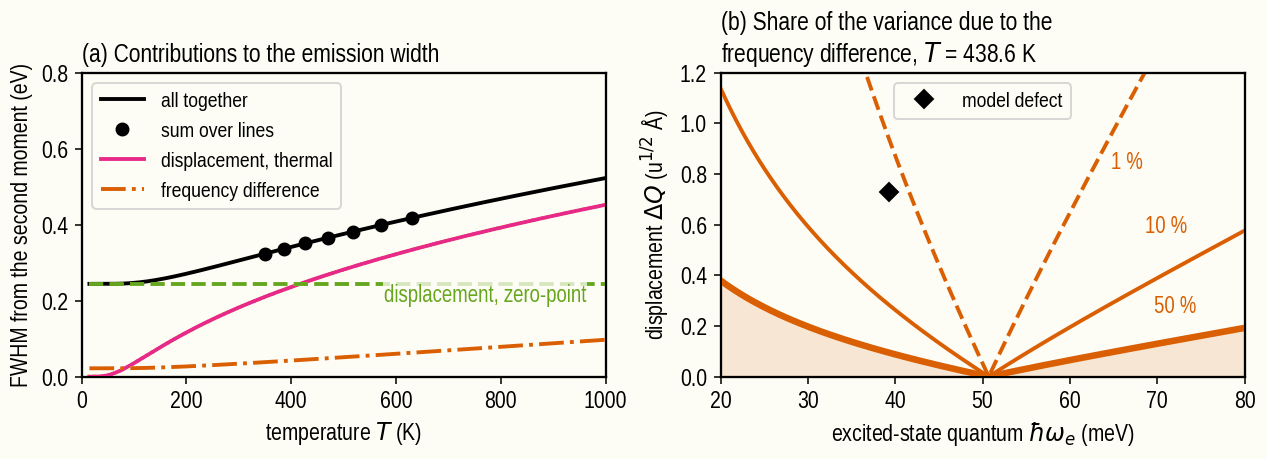

A defect is modelled by two harmonic potentials along one coordinate, with minima a distance $\Delta Q$ apart and vibrational quanta $\hbar\omega_g$ (ground state) and $\hbar\omega_e$ (excited state). Emission starts from thermally occupied levels of the excited state. Its variance is the sum of three parts: displacement with zero-point motion, displacement with thermal motion, and a separate part that appears only when the frequencies differ and doesn't depend on $\Delta Q$ (labelled "frequency difference"). Panel (a) converts each part separately to a width, $\mathrm{FWHM}=2.355\,\sigma$. The factor $E^3$ in the emission rate is left out.

**Exercise**

1. Use only panel (a) to find the vibrational quantum that controls the thermal broadening. Then use panel (b) to decide which electronic state it belongs to.
2. Use the 50 % contour in panel (b) to estimate the separate part's share of the variance for the model defect. By what percentage would the FWHM shrink without this part?
3. Does neglecting this part remain safe up to 1000 K? At the temperature of panel (b), and with both frequencies kept, for which $\Delta Q$ does its share exceed 10 %?

**Solution**

**1.** The mean square vibrational amplitude is proportional to $1+2n$, with $n=1/(e^{\hbar\omega/k_BT}-1)$. The 1 is zero-point motion and the $2n$ is thermal. The magenta and green curves therefore cross where $2n=1$, so $e^{\hbar\omega/k_BT}=3$. Reading the crossing at about 415 K gives

$$\hbar\omega=k_BT\ln 3\approx 0.0862\ \tfrac{\text{meV}}{\text{K}}\times 415\ \text{K}\times 1.099\approx 39\ \text{meV}.$$

This is the horizontal position of the diamond, hence $\hbar\omega_e$. The ground-state quantum is where the contours meet on the axis, since the frequency difference vanishes there, and that point lies clearly to the right, near 51 meV. The crossing also sets a scale: at room temperature, zero-point motion is still the largest contribution.

**2.** At fixed $\omega_e$ and $T$, the displacement variance grows as $\Delta Q^2$, while the separate part stays constant. Directly below the diamond, the 50 % contour lies at $\Delta Q\approx0.10$ u$^{1/2}$ Å; the diamond itself is at 0.73. With $f$ as the share,

$$\frac{f}{1-f}\approx\left(\frac{0.10}{0.73}\right)^2\approx0.019,\qquad f\approx 2\,\%.$$

The FWHM scales as the square root of the variance, so it would shrink by only about $f/2\approx1\,\%$.

**3.** At the right edge of panel (a), compare the orange and black curves:

$$f\approx\left(\frac{0.10}{0.52}\right)^2\approx 4\,\%.$$

A width ratio of about one fifth thus costs only some 2 % of the FWHM. The share rises because, at high temperature, this part of the width grows as $T$, but the thermal displacement part only as $\sqrt T$. Dropping it remains safe for this defect throughout the plotted range.

For the second question, go down from the diamond to the 10 % contour: the share exceeds 10 % below $\Delta Q\approx0.3$ u$^{1/2}$ Å.

Dropping this part doesn't mean equating the frequencies. Both displacement widths scale as $\omega_g^2\,\Delta Q$ at fixed $\omega_e$, so lowering $\hbar\omega_g$ from 51 to 39 meV would cut them by about 40 %, whatever the displacement.

Cost: the run behind this took 0.23 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
